Dear colleague,

For your Ta film in the dual-damascene structure, the premise to examine is that the flux entering each part has a cosine distribution. The trench mouth faces the source, so the premise can hold there. The via mouth lies in the trench floor, where the trench walls have already removed the atoms that are too oblique across the trench. This changes the via fraction by a factor of 2.72, as derived below.

**Conventions**

The trench is long, with width $w$ and depth $Bw$. The round via has diameter $d$ and depth $Ad$. Your structure has $A=$ 1.5 and $B=$ 1.5. Atoms fly straight and stick where they first land; for Ta this unit sticking is a model premise. The film is thin enough to leave the geometry unchanged. The source flux is uniform over the trench mouth, and its intensity per solid angle through that plane is proportional to $\cos\theta$, with $\theta$ measured from the normal. All fluxes are divided by the flux onto an unshadowed flat surface.

**Where the cosine enters**

Describe a flight by its sideways displacement per unit depth, $(s_x,s_y)$, with $s^2=s_x^2+s_y^2=\tan^2\theta$. Since $d\Omega=\cos^3\theta\,ds_x\,ds_y$, the normalised cosine flux $\cos\theta\,d\Omega/\pi$ becomes

$$p(s_x,s_y)=\frac{1}{\pi(1+s^2)^2}.$$

This is the step that uses the premise. For a trench of aspect ratio $A$, integration over the slope along the trench leaves $\tfrac12(1+s_x^2)^{-3/2}$. Of the atoms with transverse slope $s_x$, a share $1-A|s_x|$ reaches the floor, as long as this is positive. Hence

$$F=\int_0^{1/A}\frac{1-As_x}{(1+s_x^2)^{3/2}}\,ds_x=\sqrt{1+A^2}-A .$$

For the via, the share that reaches the bottom is the overlap of two equal discs displaced by $x=As$ diameters, divided by the area of one disc:

$$\Lambda(x)=\frac{2}{\pi}\left(\arccos x-x\sqrt{1-x^2}\right),\qquad 0\le x\le 1 .$$

With the cosine density this gives

$$F_{\rm via}=\int_0^1\frac{2xA^2}{(A^2+x^2)^2}\,\Lambda(x)\,dx .$$

Integrate by parts, using $\Lambda'(x)=-(4/\pi)\sqrt{1-x^2}$:

$$F_{\rm via}=1-\frac{4}{\pi}A^2\int_0^1\frac{\sqrt{1-x^2}}{A^2+x^2}\,dx .$$

The remaining integral equals $\frac{\pi}{2}\left(\sqrt{1+A^2}/A-1\right)$, so

$$F_{\rm via}=\left(\sqrt{1+A^2}-A\right)^2=F^2 .$$

The square law therefore compares a trench and a via that both receive the density $p$. At your aspect ratio, $F=$ 0.303 and $F^2=$ 0.0917.

**What the trench does to the via**

Put the via on the centre line of the trench floor and take the limit $d/w\to0$. Every point of the via mouth then sees the same strip of sky. Traced upwards, a flight moves sideways by $Bw|s_x|$ before it reaches the trench mouth, and it must stay within $w/2$. The accepted slopes are

$$|s_x|\le\frac{1}{2B}.$$

Within this band the density is still $p$; outside it, the density is zero. The flux entering the via is therefore

$$T=\int_0^{1/(2B)}\frac{ds_x}{(1+s_x^2)^{3/2}}=\frac{1}{\sqrt{1+4B^2}} .$$

The flux at the via bottom is affected differently. A flight that reaches the bottom has $s\le1/A$. If $2B\le A$, all such flights lie inside the accepted band. The trench then removes atoms that would have landed on the via sidewall, and none that would have reached the bottom. The fraction of entering atoms that reaches the bottom becomes

$$\Phi=\frac{F^2}{T}=F^2\sqrt{1+4B^2}=F^2\left(1+2B^2+\dots\right),\qquad 2B\le A .$$

**The first correction is thus $+2B^2F^2$.** It is positive because the number entering falls while the number reaching the bottom stays the same.

**Your structure**

Here $2B$ exceeds $A$, so the trench also blocks some flights that would have reached the via bottom. At a given $s>1/(2B)$, the blocked share of azimuths is $(2/\pi)\arccos[1/(2Bs)]$. With $x=As$ and $x_0=A/(2B)$, the bottom loses

$$L=\frac{4}{\pi}A^2\int_{x_0}^{1}\frac{x\,\Lambda(x)}{(A^2+x^2)^2}\arccos\!\left(\frac{x_0}{x}\right)dx ,$$

and the fraction for $2B>A$ is

$$\Phi=\left(F^2-L\right)\sqrt{1+4B^2} .$$

The mean sidewall flux follows from conservation of atoms. The via sidewall has the area $\pi Ad^2$ and the mouth has the area $\pi d^2/4$, so the mean sidewall flux is the entering flux minus the bottom flux, divided by the ratio of the sidewall area to the mouth area.

| Quantity | Via mouth open to the source | Via mouth in the trench floor |
|---|---|---|
| Flux entering the via | 1 | 0.316 |
| Mean flux at the via bottom | 0.0917 | 0.0788 |
| Fraction of entering atoms reaching the bottom | 0.0917 | 0.249 |
| Mean flux on the via sidewall | 0.151 | 0.0396 |

Measured in units of $F^2$, the first correction alone would be 4.50. The full shadow integral gives a correction of 1.72. The leading term therefore has the right sign but overshoots, and for your structure the full integral is the one to use.

**What this means for the film**

Multiplying the flux at the via mouth by the square law would predict a bottom flux of 0.0290. The shadow calculation gives 0.0788, because the atoms that pass the trench are better aligned with the via than a cosine flux would be. Relative to a via open to the source, the bottom loses 14.0 per cent of its flux, while the sidewall loses 73.9 per cent.

Take a deposition that puts 20 nm on an unshadowed flat surface, and let the film have the same density everywhere. The mean thickness in the via is then 1.58 nm on the bottom and 0.791 nm on the sidewall. With its mouth open to the source, the same via would receive 1.83 nm and 3.03 nm. The trench thus reverses the order: the sidewall film is thicker than the bottom film in the open via, and thinner in the via below the trench.

How deep must the trench be for this order to reverse? The mean fluxes on the bottom and sidewall of the via, plotted against $B$ with $A=$ 1.5 held fixed, cross at $B=$ 0.598. The sidewall flux falls from the start, whereas the bottom flux stays constant until $2B=A$ and only then declines.

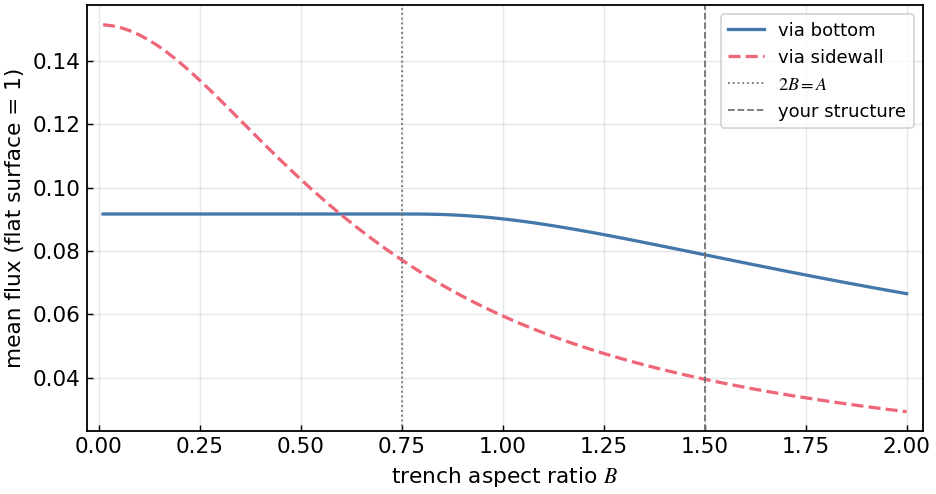

These values belong to a narrow via on the centre line of a long trench, with straight flight and unit sticking. Under those premises, the square law holds for a via whose own mouth receives the cosine flux; for the via in your trench floor, use $\Phi$.